# Germanium enrichment and relaxation in cyclic SiGe oxidation etching

Each cycle oxidises part of a SiGe surface zone and then removes the oxide. If silicon and germanium leave at different rates, the zone drifts away from the bulk composition until the mixture leaving it matches the mixture entering it. This tutorial derives the final composition and the approach to it in two ways, then applies the result to a channel thinned by 3 nm.

## Model and result

Count Si and Ge atoms per unit area of a flat surface, at the end of each complete cycle.

- The mixed zone holds $m$ atoms per area. Its Ge fraction after $n$ cycles is $g_n$.
- The bulk below has the uniform Ge fraction $x$, with $0<x<1$.
- The next cycle removes $a(1-g_n)$ Si atoms and $b\,g_n$ Ge atoms per area. The constants $a$ and $b$ are atoms per area per cycle, with $0<a<m$ and $0<b<m$.
- After the removal, the lower boundary of the zone moves into the bulk until the zone again holds $m$ atoms. The zone then mixes before the next cycle.

Thus $a$ is the removal per cycle from a pure Si zone, and $b$ that from a pure Ge zone. Define

$$D=a x+b(1-x),\qquad d=\frac{D}{m}.$$

Since $D$ is a weighted mean of $a$ and $b$, it follows that $0<d<1$. The result is

$$g_n=g_*+(g_0-g_*)(1-d)^n,\qquad g_*=\frac{a x}{a x+b(1-x)}.$$

The relaxation takes about $m/D$ cycles, in a sense made precise below. As $n$ grows, the composition of the removed material tends to $x$.

## Route 1: atom balance from one cycle to the next

**Step 1: write the balance.** The total number of atoms removed per area in cycle $n+1$ is

$$r_{n+1}=a(1-g_n)+b g_n .$$

The same number enters from the bulk, and a fraction $x$ of it is Ge. The Ge content of the zone therefore changes by

$$m(g_{n+1}-g_n)=x\,[a(1-g_n)+b g_n]-b g_n .$$

**Step 2: collect terms.** The terms without $g_n$ give $ax$. The coefficient of $g_n$ is $-ax+bx-b=-D$. Hence

$$m(g_{n+1}-g_n)=a x-D g_n .$$

The total removal depends on composition, but the balance is still linear in $g_n$.

**Step 3: find the steady composition.** Setting $g_{n+1}=g_n=g_*$ gives $g_*=ax/D$. Its distance from the bulk value is

$$g_*-x=\frac{x(1-x)(a-b)}{D}.$$

The zone is enriched in Ge if $a>b$, depleted if $a<b$, and has the bulk composition if $a=b$.

**Step 4: solve for the transient.** Replace $ax$ by $Dg_*$ in the balance, divide by $m$ and subtract $g_*$ from both sides:

$$g_{n+1}-g_*=(1-d)(g_n-g_*).$$

Repeating this step $n$ times gives the stated solution. Because $0<1-d<1$, the deviation keeps its sign and shrinks to zero.

**Step 5: count the relaxation cycles.** Let $n_e$ be the number of cycles, treated as a continuous variable, after which the deviation has fallen by the factor $e$. Then

$$n_e=\frac{1}{-\ln(1-d)},\qquad -\ln(1-d)=\int_{1-d}^{1}\frac{dt}{t}.$$

Inside the interval, the integrand lies between $1$ and $1/(1-d)$. The integral therefore lies between $d$ and $d/(1-d)$, so

$$\frac{m}{D}-1<n_e<\frac{m}{D}.$$

The estimate $m/D$ exceeds the $e$-folding count by less than one cycle.

**Step 6: find the composition removed.** The Ge fraction of the material removed in cycle $n+1$ is $y_{n+1}=b g_n/r_{n+1}$. By the balance of Step 2, $b g_n-x r_{n+1}=D(g_n-g_*)$, and therefore

$$y_{n+1}-x=\frac{D(g_n-g_*)}{r_{n+1}}.$$

The denominator stays at or above the smaller of $a$ and $b$, while the numerator tends to zero. The removed composition therefore tends to $x$. While $g_n<g_*$, the removed material contains less Ge than the bulk.

## Route 2: survival of the atoms that have entered

This route follows groups of atoms by their time of entry. It does not write a Ge balance between successive cycles. The unknown supply from the bulk follows from the condition that the zone stays full.

**Step 1: state the survival law.** Let $p=a/m$ and $q=b/m$. In each cycle, a fraction $p$ of the Si atoms and a fraction $q$ of the Ge atoms in every age group are removed. Of the Ge atoms that entered at the end of cycle $k$, the fraction $(1-q)^{n-k}$ remains after cycle $n$. For Si the fraction is $(1-p)^{n-k}$.

**Step 2: require a full zone.** Let $\rho_k$ be the number of atoms per area supplied at the end of cycle $k$, divided by $m$. The survivors of the initial zone and of all later supplies must add up to one:

$$1=g_0(1-q)^n+(1-g_0)(1-p)^n+\sum_{k=1}^{n}\rho_k\left[x(1-q)^{n-k}+(1-x)(1-p)^{n-k}\right].$$

**Step 3: turn the sum into a product.** Multiply by $z^n$, with $|z|<1$, and sum over $n\ge0$. Define

$$P(z)=\sum_{k\ge1}\rho_k z^k,\qquad A=1-(1-p)z,\qquad B=1-(1-q)z .$$

The supplies satisfy $0\le\rho_k\le1$, so the series converges. The sum over entry times is a convolution and becomes a product:

$$\frac{1}{1-z}=\frac{g_0}{B}+\frac{1-g_0}{A}+P(z)\left[\frac{x}{B}+\frac{1-x}{A}\right].$$

**Step 4: solve for the supply.** Two identities are needed:

$$\frac1{1-z}-\frac1B=\frac{qz}{(1-z)B},\qquad \frac1{1-z}-\frac1A=\frac{pz}{(1-z)A}.$$

Also, $xA+(1-x)B=1-(1-d)z$, because $xp+(1-x)q=d$. Splitting the left side of the full-zone equation into the parts $g_0$ and $1-g_0$ gives

$$P(z)=\frac{z\,[g_0 qA+(1-g_0)pB]}{(1-z)\,[1-(1-d)z]}.$$

**Step 5: obtain the Ge content.** The Ge atoms present are the survivors of the initial Ge and of the supplied Ge. Their generating function is

$$G(z)=\sum_{n\ge0}g_n z^n=\frac{g_0+xP(z)}{B}.$$

Put this over the common denominator $B(1-z)[1-(1-d)z]$. The numerator is

$$g_0(1-z)[1-(1-d)z]+xz\,g_0(qA-pB)+xpzB .$$

Since $qA-pB=(q-p)(1-z)$, the two terms in $g_0$ combine to

$$g_0(1-z)\left\{1-z+[d+x(q-p)]z\right\}=g_0(1-z)B,$$

where $d+x(q-p)=q$ was used. The factor $B$ cancels:

$$G(z)=\frac{g_0(1-z)+xpz}{(1-z)[1-(1-d)z]}.$$

**Step 6: read off the solution.** With $g_*=xp/d=ax/D$, partial fractions give

$$G(z)=\frac{g_*}{1-z}+\frac{g_0-g_*}{1-(1-d)z}.$$

Expanding both geometric series and comparing the coefficients of $z^n$ yields

$$g_n=g_*+(g_0-g_*)(1-d)^n .$$

**Step 7: interpret the relaxation count.** The sum of the normalised deviations over all cycles is

$$\sum_{n\ge0}\frac{g_n-g_*}{g_0-g_*}=\sum_{n\ge0}(1-d)^n=\frac1d=\frac mD,\qquad g_0\ne g_* .$$

Thus $m/D$ is the total deviation expressed as a number of cycles at the initial deviation.

**Step 8: compare supply and removal.** The factor $1-z$ in the denominator of $P(z)$ gives the limiting supply

$$\rho_*=\lim_{z\to1}(1-z)P(z)=\frac{pq}{d}.$$

The other pole lies at $z=1/(1-d)>1$, so its contribution decays. A full zone loses as many atoms as it receives, and the limiting Ge loss is $qg_*=xpq/d=x\rho_*$. The removed material therefore reaches the Ge fraction $x$ in the limit.

The survival picture also explains the enrichment. Summing the survival fractions gives mean stays of $1/p=m/a$ cycles for Si and $1/q=m/b$ cycles for Ge. If $a>b$, Ge stays longer and accumulates.

## What each route assumes

Both routes use a fixed zone content $m$, a uniform bulk composition $x$, constant $a$ and $b$, and refilling after removal. Both also need enough bulk below the zone to supply the atoms.

| Point | Route 1 | Route 2 |
|---|---|---|
| Removal law | Holds for the total Si and total Ge in the zone | Holds for Si and Ge within every age group |
| Role of mixing | Makes the zone fraction $g_n$ sufficient to fix the next removal | Makes the removed fraction independent of time since entry |
| Condition that closes the problem | Ge balance over one cycle | Full zone after every cycle |
| Quantity found first | Zone composition | Supply from the bulk |

The premise of Route 2 is the more detailed one. Summing its removal over all age groups gives $pm(1-g_n)=a(1-g_n)$ and $qmg_n=bg_n$, which is the law used in Route 1. The reverse does not follow, because a law for totals does not fix how the removal is shared among age groups.

## Thinning a SiGe channel by 3 nm

Consider a model channel etched from one flat face. The bulk Ge fraction is 0.3, and the zone starts with the bulk composition, $g_0=x$. The other parameters are assumed:

- zone content $m$: 2 × 10¹⁵ cm$^{-2}$
- Si removal constant $a$: 4 × 10¹⁴ cm$^{-2}$ per cycle
- Ge removal constant $b$: 10¹⁴ cm$^{-2}$ per cycle
- atom density $\nu$, taken as independent of composition: 5 × 10²² cm$^{-3}$

All numbers below are results of this model. The zone thickness $m/\nu$ is 0.400 nm, and $D$ is 1.90 × 10¹⁴ cm$^{-2}$ per cycle. The zone tends to a Ge fraction of 0.632. The estimate $m/D$ is 10.5 cycles, and the $e$-folding count is 10.0 cycles.

The Ge fraction of the zone rises from the bulk value towards $g_*$, while that of the material removed in the next cycle starts below the bulk value and rises towards it. Both are plotted against the number of completed cycles for a bulk fraction of 0.3, $g_0=x$ and the values of $m$, $a$ and $b$ listed above. The curves join the values at whole numbers of cycles.

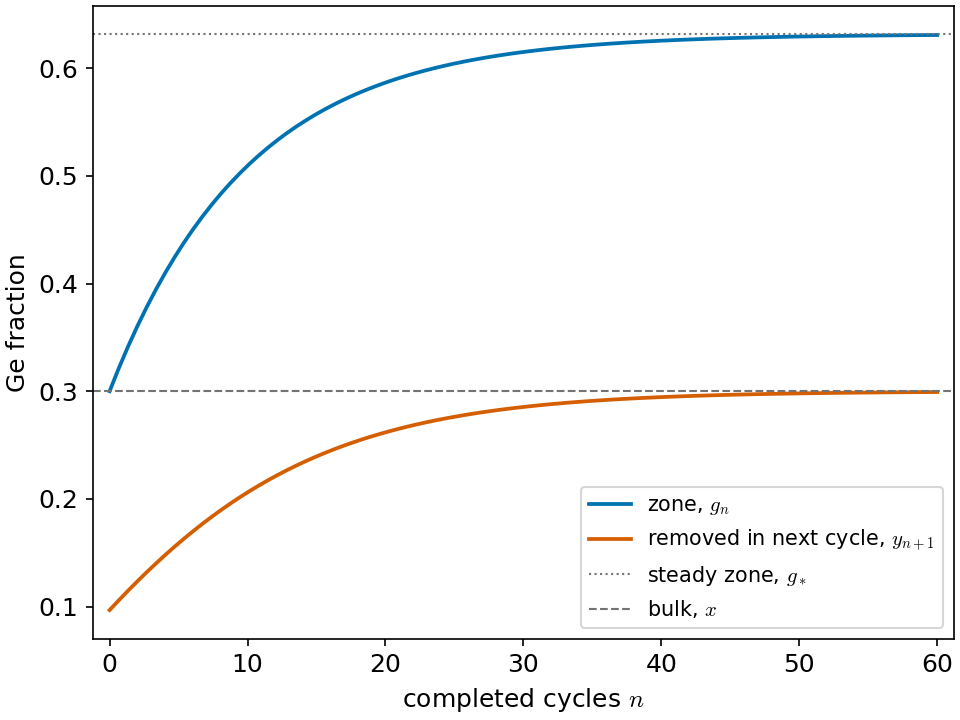

| Completed cycles | Ge fraction of zone | Thickness removed in next cycle (nm) | Ge fraction of that material |
|---|---|---|---|
| 0 | 0.3 | 0.0620 | 0.0968 |
| 10 | 0.509 | 0.0494 | 0.206 |
| 20 | 0.587 | 0.0448 | 0.262 |
| 40 | 0.625 | 0.0425 | 0.295 |
| Limit | 0.632 | 0.0421 | 0.3 |

### How many cycles are needed?

The removal per cycle changes with the zone composition. Its limit is $r_*=a-(a-b)g_*=ab/D$, and

$$r_{n+1}=r_*+(a-b)(g_*-g_0)(1-d)^n .$$

Summing over $N$ cycles and dividing by the atom density gives the thinning

$$L_N=\frac1\nu\left\{N\frac{ab}{D}+(a-b)(g_*-g_0)\frac mD\left[1-(1-d)^N\right]\right\}.$$

For $g_0=x$, the prefactor of the transient is

$$(a-b)(g_*-x)=\frac{x(1-x)(a-b)^2}{D}\ge0 .$$

The removal per cycle therefore falls during the transient whenever $a\ne b$, whichever element has the larger removal constant.

The smallest whole number of cycles that reaches the target is 67, with a thinning of 3.03 nm. If the removal of the first cycle were taken as constant, the planned number would be 49. The model gives a thinning of 2.27 nm for that number, which is short of the target.

### Where is the missing germanium?

Add the Ge balance over $N$ cycles. The Ge removed equals the Ge supplied minus the Ge gained by the zone. The mean Ge fraction of all removed material is therefore

$$\bar y_N=x-\frac{m(g_N-g_0)}{\nu L_N}.$$

For the process of 67 cycles this mean is 0.256, below the bulk value of 0.3. The composition removed per cycle tends to the bulk value from below, so later cycles do not release the Ge stored during the transient. The channel retains it in the surface zone, whose final Ge fraction is 0.631.

### Setting a limit on enrichment

The steady result can be written as a ratio:

$$\frac{g_*}{1-g_*}=\frac ab\,\frac{x}{1-x}.$$

Suppose the steady Ge fraction of the zone must not exceed $g_{\max}$, here 0.4. Solving for the removal ratio gives

$$\frac ab\le\frac{g_{\max}(1-x)}{x(1-g_{\max})}.$$

The right side is 1.56 for this channel. The assumed constants have the ratio 4, so they do not meet the limit. Changing $m$ at fixed $a$ and $b$ would alter the number of relaxation cycles but leave the steady composition unchanged.